# Ambipolar diffusion with the ion inertia put back

The ambipolar coefficient
$$D_a=\frac{\mu_i D_e+\mu_e D_i}{\mu_i+\mu_e}$$
rests on a drift-diffusion law for the ions, which leaves out their inertia. I restore that inertia here and keep the other premises: quasineutrality, equal electron and ion fluxes, uniform temperatures, and constant collision frequencies.

## Where the assumption enters

I take a slab $-l<x<l$ without magnetic field, with singly charged ions of mass $M$ and a neutral gas at rest. Temperatures $T_e,T_i$ are in energy units, $e>0$, and a prime means $d/dx$. Both species have density $n$, flux $\Gamma=nu$ and velocity $u$. Ions are born at rest with ionization frequency $\nu_{iz}$ per electron, so
$$\Gamma'=\nu_{iz}n .$$

The ion and electron momentum balances are
$$M\left(\frac{\Gamma^2}{n}\right)'=enE-T_i n'-M\nu_i\Gamma,$$
$$0=-enE-T_e n'-m_e\nu_e\Gamma .$$

Electron inertia is left out throughout. The assumption I am testing sets the left side of the ion equation to zero. That equation then reads $\Gamma=\mu_i nE-D_i n'$, with $\mu_i=e/(M\nu_i)$ and $D_i=T_i/(M\nu_i)$. The electrons have $\mu_e=e/(m_e\nu_e)$ and $D_e=T_e/(m_e\nu_e)$.

Adding the two balances removes the field:
$$\left(\frac{\Gamma^2}{n}\right)'+c_s^2n'+\nu\Gamma=0,\qquad c_s^2=\frac{T_e+T_i}{M},\qquad \nu=\nu_i+\frac{m_e}{M}\nu_e .$$

Without the first term this is $\Gamma=-D_a n'$ with
$$D_a=\frac{c_s^2}{\nu}=\frac{T_e+T_i}{M\nu_i+m_e\nu_e}.$$
Inserting the mobilities and diffusion coefficients into the opening formula gives the same expression. For $\mu_e\gg\mu_i$ it tends to $D_i(1+T_e/T_i)$.

## The local correction

With inertia kept,
$$\Gamma=-D_an'-\frac1\nu\left(\frac{\Gamma^2}{n}\right)' .$$
I insert the leading-order flux $-D_an'$ into the last term and obtain, to first order in the inertia,
$$\Gamma=-D_an'\left[1+\frac{D_a}{\nu}\left(\frac{2n''}{n}-\frac{n'^2}{n^2}\right)\right].$$

The inertialess slab with $n(\pm l)=0$ has $n=n_0\cos kx$, $k=\pi/(2l)$ and $\nu_{iz}=D_ak^2$. On this profile the bracket becomes
$$1-\frac{D_ak^2}{\nu}\left(2+\tan^2kx\right).$$

At the midplane the coefficient is therefore lowered by the fraction $2D_ak^2/\nu$. Toward the wall $\tan^2kx$ grows without bound, so this expansion cannot be carried to $x=l$. The inertialess velocity $u=D_ak\tan kx$ diverges there too. To find the correction to the total loss I have to solve the equations with inertia across the slab.

## The correction to the loss rate

I write the continuity and momentum equations in terms of $n$ and $u$ and eliminate $n'$:
$$(c_s^2-u^2)\,u'=c_s^2\nu_{iz}+(\nu+\nu_{iz})u^2 .$$

The slope $u'$ diverges at $u=c_s$, where the quasineutral solution ends. I take the sheath as infinitely thin and place this point at $x=l$. With $w=u/c_s$ and $a=\nu_{iz}/\nu$, integration from the midplane gives
$$\frac{\nu l}{c_s}=\int_0^1\frac{1-w^2}{a+(1+a)w^2}\,dw .$$

Splitting the integrand into a constant and a Lorentzian in $w$ yields
$$\frac{\nu l}{c_s}=-\frac1{1+a}+\frac{1+2a}{(1+a)\sqrt{a(1+a)}}\left[\frac\pi2-\arctan\sqrt{\frac{a}{1+a}}\right].$$

For small $a$ the right side is
$$\frac{\pi}{2\sqrt a}-2+O(\sqrt a).$$
One unit of the subtracted 2 comes from the constant term and the other from the arctangent. Defining $\delta=c_s/(\nu l)$, I get
$$\sqrt a=\frac{\pi}{2}\,\frac{\delta}{1+2\delta}\left[1+O(\delta^2)\right].$$

I define an effective coefficient through the loss rate, keeping the geometric factor of the inertialess problem: $\nu_{iz}=D_{\rm eff}k^2$. Then $D_{\rm eff}/D_a=4a/(\pi^2\delta^2)$, and
$$\boxed{D_{\rm eff}=D_a\left[1-\frac{4c_s}{\nu l}+O(\delta^2)\right]}$$

The local correction at the midplane is $2D_ak^2/\nu=\pi^2\delta^2/2$, of second order in $\delta$. The loss rate changes at first order. In the core, where $w\ll1$ and $a\ll1$, the velocity equation reduces to $w'=(\nu/c_s)(a+w^2)$. Its solution is $w=\sqrt a\tan(\sqrt a\,\nu x/c_s)$, and the corresponding cosine density extrapolates to zero at $x=l+2c_s/\nu$ to this order. Inertia thus makes the core behave like that of a wider inertialess slab.

## Size in the argon etch plasma

The given conditions are 0.1 Torr, $T_e=$ 3 eV and an ion mass of 39.95 amu. For the model I assume:

- a gas and ion temperature of 300 K;
- a half-width $l=$ 2 cm;
- a constant ion momentum-transfer rate coefficient of 10⁻⁹ cm³/s;
- a constant electron momentum-transfer rate coefficient of 10⁻⁷ cm³/s.

I hold $T_e$ fixed and treat $\nu_{iz}$ as the ionization frequency that the particle balance requires.

The ideal-gas law gives a neutral density of 3.22 × 10¹⁵ cm⁻³. Multiplying by the rate coefficients gives $\nu_i=$ 3.22 × 10⁶ s⁻¹ and $\nu_e=$ 3.22 × 10⁸ s⁻¹. The remaining quantities follow from the formulas above:

| Quantity | Model value |
|---|---:|
| $c_s$ | 2700 m/s |
| $D_a$ | 2.27 m²/s |
| $c_s/\nu$ | 0.839 mm |
| $\delta=c_s/(\nu l)$ | 0.0419 |
| Midplane reduction, $2D_ak^2/\nu$ | 0.868 % |
| Loss-rate reduction, first order, $4\delta$ | 16.8 % |
| Loss-rate reduction, full integral | 14.5 % |

The first-order loss correction is more than ten times the midplane correction. It overstates the reduction found from the full integral, which gives $D_{\rm eff}=$ 1.94 m²/s. The required ionization frequency falls from 1.40 × 10⁴ s⁻¹ without inertia to 1.20 × 10⁴ s⁻¹ with it.

For comparison, replacing $D_a$ by its limit $D_i(1+T_e/T_i)$ raises the coefficient by the fraction $\mu_i/\mu_e$, here 0.137 %. In this model that change is smaller than either inertia correction.

At fixed temperatures and rate coefficients, $\nu$ is proportional to the pressure $p$, so $\delta\propto1/(pl)$. Halving the pressure or the half-width doubles the first-order loss correction, while the midplane correction grows fourfold.

The loss-rate reduction from the full integral bends away below the first-order line $4\delta$ as $\delta$ grows, while the midplane reduction stays well below both. All three are plotted against $\delta$, the only parameter they depend on, and the vertical line marks the argon example at $\delta=$ 0.0419.

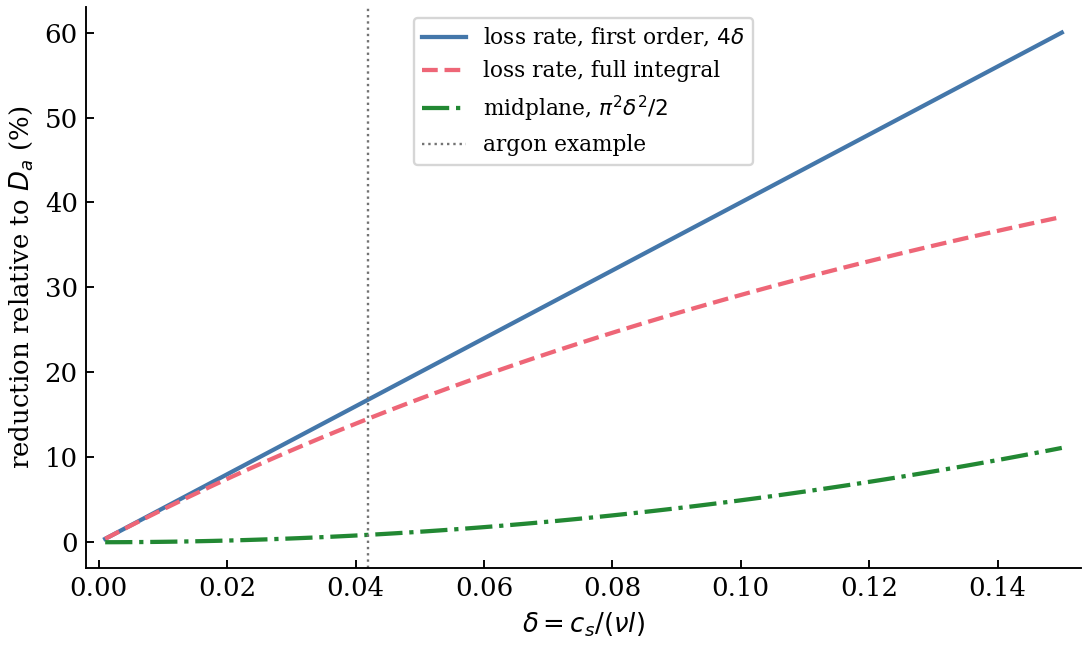

